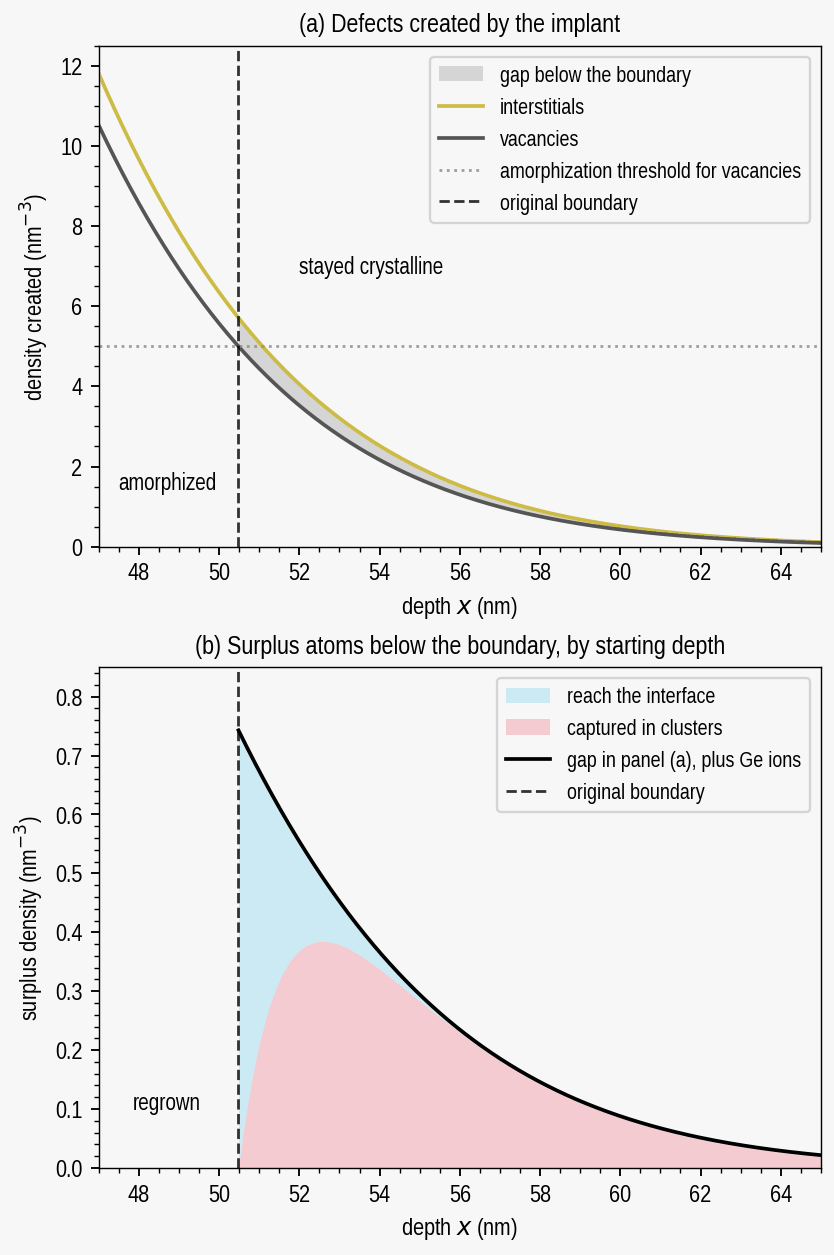

The pink hump in (b) doesn't mark the depth where the implant did most damage, and the crystal right beside the dashed line wasn't spared. It was hit harder than anything deeper. The hump shows which surplus atoms get caught later, when the wafer is heated. It's easiest to see this by building up the figure one piece at a time.

**1. The dashed line.** This is a model estimate for silicon implanted with germanium. Where the dark grey vacancy curve in (a) rises above the dotted threshold, the crystal turns amorphous. On heating to 873 K, that layer regrows from the crystal below it. The material to the right never became amorphous, so regrowth doesn't rebuild it.

**2. The gap between the curves.** To the right of the line, interstitials (displaced atoms sitting between lattice sites) can fall back into vacancies. Each such event removes one of each, so both curves can shrink, but their difference can't. What matters is therefore the thin grey band, not the tall curves.

You can estimate its area without integrating. Follow the dotted line from the dark curve to the yellow one: the shift is about 0.6 nm. Treat the yellow curve as the dark one slid inward by that much. The extra interstitials beyond the boundary are then those that slid across it, a strip 0.6 nm wide and between 5 and 5.7 nm⁻³ high:

$$0.6\ \text{nm}\times 5.35\ \text{nm}^{-3}\approx 3.2\ \text{nm}^{-2}.$$

The shift has two sources. Ions push atoms inward on average, and even random scatter carries more atoms down a falling damage profile than up it.

**3. The black curve.** Panel (b) magnifies that gap and adds the few germanium ions that stopped this deep, a contribution of a few percent. This is the surplus the implant left behind, and it has no hump: it is highest at the boundary and falls from there.

**4. The colours.** During heating, surplus atoms wander. Some reach the interface and are absorbed (blue); others are captured by clusters of interstitials (pink). The horizontal axis gives where each atom *started*, so the pink area isn't a map of where the clusters finally sit.

With clusters spread evenly, each equal step deeper should cut the chance of escape by the same factor. You can test that on the plot:

- Find the depth where blue and pink each take half the height under the black curve, and note its distance from the dashed line.
- Go the same distance deeper again. The black curve is now near 0.51 nm⁻³ and the top of the pink near 0.38, so blue has about a quarter of the height.

Half, then a quarter: the escape chance is exponential in starting distance.

That also explains your hump. Over the first of those steps the supply drops by only about a sixth, while the chance of capture climbs from zero to one half, so pink rises. Further down nearly every atom is captured, and pink can only follow the black curve down. The hump is a falling supply multiplied by a rising chance of capture.

By area, pink is roughly three times blue, so most of the surplus stays in the crystal even though the amorphous layer has regrown completely. These are the "end-of-range defects" you'll meet in the silicon literature.

Treat the amounts as rough. The recoil distances and cluster density are assumed, and a shorter mean recoil could more than halve the surplus. The blue share is also calculated with the interface held at the dashed line, whereas the real one moves away towards the surface.

**One consequence for your own implants:** look again at the strip in step 2. Its height is set by the amorphization threshold, not by the dose. A larger dose moves the dashed line deeper, but the dark curve still crosses it at 5 nm⁻³. In this model, raising the dose tenfold, from 3 to 30 ions per nm², moves the boundary by about 10 nm and increases the total surplus by only about 7%.